# The uniform-stiffness assumption behind the Barnett–Lothe closure identity

**Problem.** An infinite straight dislocation lies along $x_3$ in a linear elastic solid with positive-definite stiffness $C_{ijkl}$. The fields are static, independent of $x_3$ and free of body forces.

(a) Derive $HL-SS=I$ and mark the step that needs a uniform stiffness.

(b) Show how the identity enters the energy of the dislocation.

(c) Find the first correction when the line lies in the plane between two bonded half-spaces.

(d) Evaluate it for a line along $[1\bar10]$ in a $(111)$ twin boundary of germanium.

## (a) Where the assumption enters

Let $\mathbf m=(\cos\theta,\sin\theta,0)$ and $\mathbf n=(-\sin\theta,\cos\theta,0)$, with directional derivatives $\partial_m$ and $\partial_n$. Summing over repeated indices, define

$$Q_{ik}=C_{ijkl}m_jm_l,\qquad R_{ik}=C_{ijkl}m_jn_l,\qquad T_{ik}=C_{ijkl}n_jn_l .$$

The stress $\sigma$ is in equilibrium if it derives from a vector stress function $\boldsymbol\phi$. With the displacement $\mathbf u$, Hooke's law reads

$$\sigma\mathbf m=-\partial_n\boldsymbol\phi=Q\,\partial_m\mathbf u+R\,\partial_n\mathbf u,\qquad \sigma\mathbf n=\partial_m\boldsymbol\phi=R^T\partial_m\mathbf u+T\,\partial_n\mathbf u .$$

Solving for the derivatives along $\mathbf n$ gives, for the six-vector $\mathbf w=(\mathbf u,\boldsymbol\phi)$,

$$\partial_n\mathbf w=N(\theta)\,\partial_m\mathbf w,\qquad N=\begin{pmatrix}N_1&N_2\\N_3&N_1^T\end{pmatrix},\tag{1}$$

with $N_1=-T^{-1}R^T$, $N_2=T^{-1}$ and $N_3=RT^{-1}R^T-Q$. Equation (1) is local: it contains the stiffness at the point considered. The real Barnett–Lothe tensors are the blocks of the average

$$A=\frac1\pi\int_0^\pi N\,d\theta=\begin{pmatrix}S&H\\-L&S^T\end{pmatrix},$$

where $H$ and $L$ are symmetric.

**The assumption is that $N(\theta)$ is built from the same stiffness at every angle.** Put $N_0=N(0)$. For any constant $\mathbf q$, the field $\mathbf w=(x_1I+x_2N_0)\mathbf q$ satisfies (1) at $\theta=0$. It therefore obeys Hooke's law and, by the assumption, satisfies (1) at every $\theta$. Hence

$$\frac{dG}{d\theta}=N(\theta)\,G,\qquad G=I\cos\theta+N_0\sin\theta .\tag{2}$$

No eigenvalue $p$ of $N_0$ is real. Otherwise the displacement part of its eigenvector would be a null vector of $Q+p(R+R^T)+p^2T$, which is positive definite for real $p$. So $G$ is invertible, and the matrices $N(\theta)$ commute, being functions of $N_0$.

Integrating (2) gives $e^{\pi A}=G(\pi)=-I$. A Jordan block of $A$ would survive in the exponential, so $A$ is diagonalisable. Its eigenvalues are

$$\frac1\pi\int_{\theta=0}^{\pi} d\ln(\cos\theta+p\sin\theta)=i\,\operatorname{sign}(\operatorname{Im}p),$$

because the argument of the logarithm runs from $1$ to $-1$ within one half of the complex plane. Thus $A^2=-I$, and the two left-hand blocks of this equation are

$$HL-SS=I,\qquad LS+S^TL=0 .\tag{3}$$

No root $p$ of the sextic equation had to be computed.

## (b) The energy

Let the stiffness now depend on the polar angle $\theta$. In polar coordinates $\partial_m=\partial_r$ and $\partial_n=r^{-1}\partial_\theta$, so (1) is solved by

$$\mathbf w=\left[I\ln\frac r{r_0}+\int_0^\theta N(\theta')\,d\theta'\right]\mathbf q ,$$

where $r_0$ is the core radius. Displacement and traction are continuous across radial interfaces. By convention, one anticlockwise circuit raises $\mathbf u$ by the Burgers vector $\mathbf b$. It leaves $\boldsymbol\phi$ unchanged, since there is no line force. Therefore

$$\mathbf q=\frac1{2\pi}M^{-1}\begin{pmatrix}\mathbf b\\0\end{pmatrix},\qquad M=\frac1{2\pi}\int_0^{2\pi}N\,d\theta .$$

Call the lower-left block of $M^{-1}$ the energy tensor $K$. The traction on the cut $\theta=0$ is $K\mathbf b/(2\pi r)$. The work terms on the cylinders $r_0$ and $r_1$ cancel because neither carries a net force, so the energy per length between them is the work on the cut:

$$E=\frac{\mathbf b\cdot K\mathbf b}{4\pi}\ln\frac{r_1}{r_0}.\tag{4}$$

For uniform stiffness $N$ has period $\pi$, so $M=A$. Closure then gives $M^{-1}=-A$ and $K=L$.

## (c) Dropping the assumption

Let the half-spaces $x_2>0$ and $x_2<0$ have the averages $A_+$ and $A_-$. Equation (2) no longer links angles on opposite sides. Each half-space still spans a full period of its own $N$, so $A_\pm^2=-I$ and

$$M=\tfrac12(A_++A_-),\qquad D=\tfrac12(A_+-A_-),$$

where $D$ measures the contrast. Adding and subtracting the two equations $(M\pm D)^2=-I$ gives

$$M^2=-I-D^2,\qquad MD+DM=0 .$$

Write a bar for the mean of the two sides and $\delta$ for half their difference. The upper-left block of the first equation is the corrected closure relation:

$$\boxed{\bar H\bar L-\bar S\bar S=I+\delta S\,\delta S-\delta H\,\delta L}\tag{5}$$

For $\|D\|<1$ the inverse needed in (4) is

$$M^{-1}=-(I+D^2)^{-1}M=-M+D^2M+O(\|D\|^4).\tag{6}$$

For two half-spaces, the first correction is thus quadratic in the contrast.

## (d) The twin boundary in germanium

Model the boundary as a bonded plane with the bulk cubic constants on both sides. Take $x_1\parallel[11\bar2]$, $x_2\parallel[111]$ and $x_3\parallel[1\bar10]$ in the upper crystal. The plane $x_3=0$ is a mirror plane of the stiffness, so the screw component decouples. Below, $S$, $H$ and $L$ are the in-plane $2\times2$ blocks of the upper crystal.

**Step 1: the tensor $L$.** Setting $\sigma\mathbf n=0$ in (1) gives $\sigma\mathbf m=-N_3\,\partial_m\mathbf u$. The in-plane stress is then uniaxial along $\mathbf m$, so $-N_3=\mathbf m\mathbf m^T/s$, with $s>0$ the plane-strain compliance along $\mathbf m$.

In the axes $a\parallel[110]$ and $c\parallel[001]$, the normal stiffnesses are $C'=\tfrac12(C_{11}+C_{12})+C_{44}$ and $C_{11}$. The coupling is $C_{12}$ and the shear stiffness is $C_{44}$. Inversion gives, at an angle $\chi$ from $a$,

$$s=s_a\cos^4\chi+2g\cos^2\chi\sin^2\chi+s_c\sin^4\chi,$$

$$s_a=\frac{C_{11}}\Delta,\qquad s_c=\frac{C'}\Delta,\qquad g=\frac1{2C_{44}}-\frac{C_{12}}\Delta,\qquad \Delta=C'C_{11}-C_{12}^2 .$$

Since $s$ is even in $\chi$, $L$ is diagonal in these axes. With $t=\tan\chi$,

$$L_a=\frac2\pi\int_0^\infty\frac{dt}{s_a+2gt^2+s_ct^4}=\left[2s_a\left(g+\sqrt{s_as_c}\right)\right]^{-1/2}.$$

Exchanging $s_a$ and $s_c$ gives $L_c$, so $k=L_a/L_c=\sqrt{C'/C_{11}}$. In the boundary axes,

$$L_{11}=\frac{L_a+2L_c}3,\qquad L_{22}=\frac{2L_a+L_c}3,\qquad L_{12}=\frac{\sqrt2}3(L_a-L_c),$$

and $d=\det L=L_aL_c$.

**Step 2: the tensors $S$ and $H$.** By (3), $LS$ is antisymmetric; call its upper-right entry $\kappa$. Then

$$S=\frac\kappa d\begin{pmatrix}L_{12}&L_{22}\\-L_{11}&-L_{12}\end{pmatrix},\qquad SS=-\frac{\kappa^2}dI,\qquad H=\left(1-\frac{\kappa^2}d\right)L^{-1}.$$

**Step 3: the contrast.** The twin's stiffness is the mirror image under $P=\operatorname{diag}(1,-1)$. Reflection reverses the sense of $\theta$ and brings an extra minus sign into $R$. The lower crystal therefore has the tensors $-PSP$, $PHP$ and $PLP$, so

$$\delta S=S_{11}\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \delta H=H_{12}\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad \delta L=L_{12}\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

The two numerical matrices anticommute and square to $I$. Hence $D^2=\varepsilon I$ in the plane, with $\varepsilon=S_{11}^2-H_{12}L_{12}$. On inserting Step 2, $\kappa$ cancels:

$$\boxed{\varepsilon=\frac{L_{12}^2}{d}=\frac29\,\frac{(k-1)^2}{k}}$$

Equations (5) and (6) become

$$\bar H\bar L-\bar S\bar S=(1+\varepsilon)I,\qquad K=\frac{\operatorname{diag}(L_{11},L_{22})}{1+\varepsilon}.$$

The defect $\varepsilon$ vanishes for the isotropic case $C_{11}-C_{12}=2C_{44}$, where $k=1$. For the screw component, (3) gives $S_{33}=0$, and the mirror leaves $H_{33}$ and $L_{33}$ unchanged. That component receives no correction.

The in-plane defect $\varepsilon$ is plotted against $C_{44}$, together with the fraction $\varepsilon/(1+\varepsilon)$ by which $K_{11}$ and $K_{22}$ fall below $L_{11}$ and $L_{22}$, with $C_{11}$ = 129 GPa and $C_{12}$ = 48 GPa held at the germanium values of Step 4. Both vanish at the isotropic point $C_{44}$ = 40.5 GPa and rise quadratically on either side, so anisotropy of either sense lowers these energy factors. The two curves nearly coincide, which shows that the first correction suffices over the whole range, including germanium at $C_{44}$ = 67 GPa.

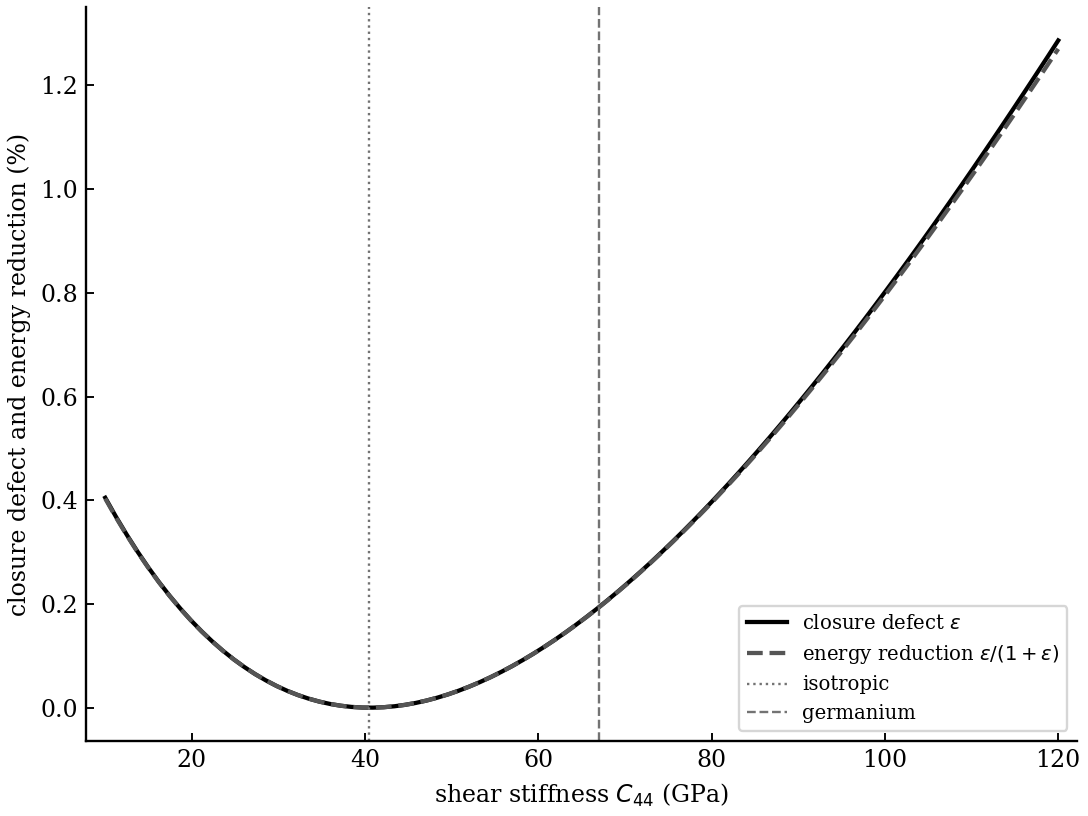

**Step 4: numbers.** The compiled values for germanium (Råsander 2015) are $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa. They give $L_a$ = 73.5 GPa, $L_c$ = 67.0 GPa, $k$ = 1.098 and $L_{12}$ = 3.09 GPa. The energy factors of edge dislocations, the diagonal entries of $K$, follow.

| Direction of $\mathbf b$ | Closure assumed (GPa) | Corrected (GPa) | Reduction (GPa) |
|---|---|---|---|
| $[11\bar2]$ | 69.14 | 69.00 | 0.13 |
| $[111]$ | 71.32 | 71.19 | 0.14 |

**Answer.** In this model of the germanium twin, the contrast $L_{12}/\sqrt d$ is 4.4 %, and the in-plane closure identity is violated by its square, $\varepsilon$ = 0.19 %. The energy (4) of either edge dislocation lies below its single-crystal value by the fraction $\varepsilon/(1+\varepsilon)$. Keeping the first correction, the factor $1-\varepsilon$ in place of $1/(1+\varepsilon)$, leaves a relative error $\varepsilon^2$ = 3.8 × 10⁻⁶.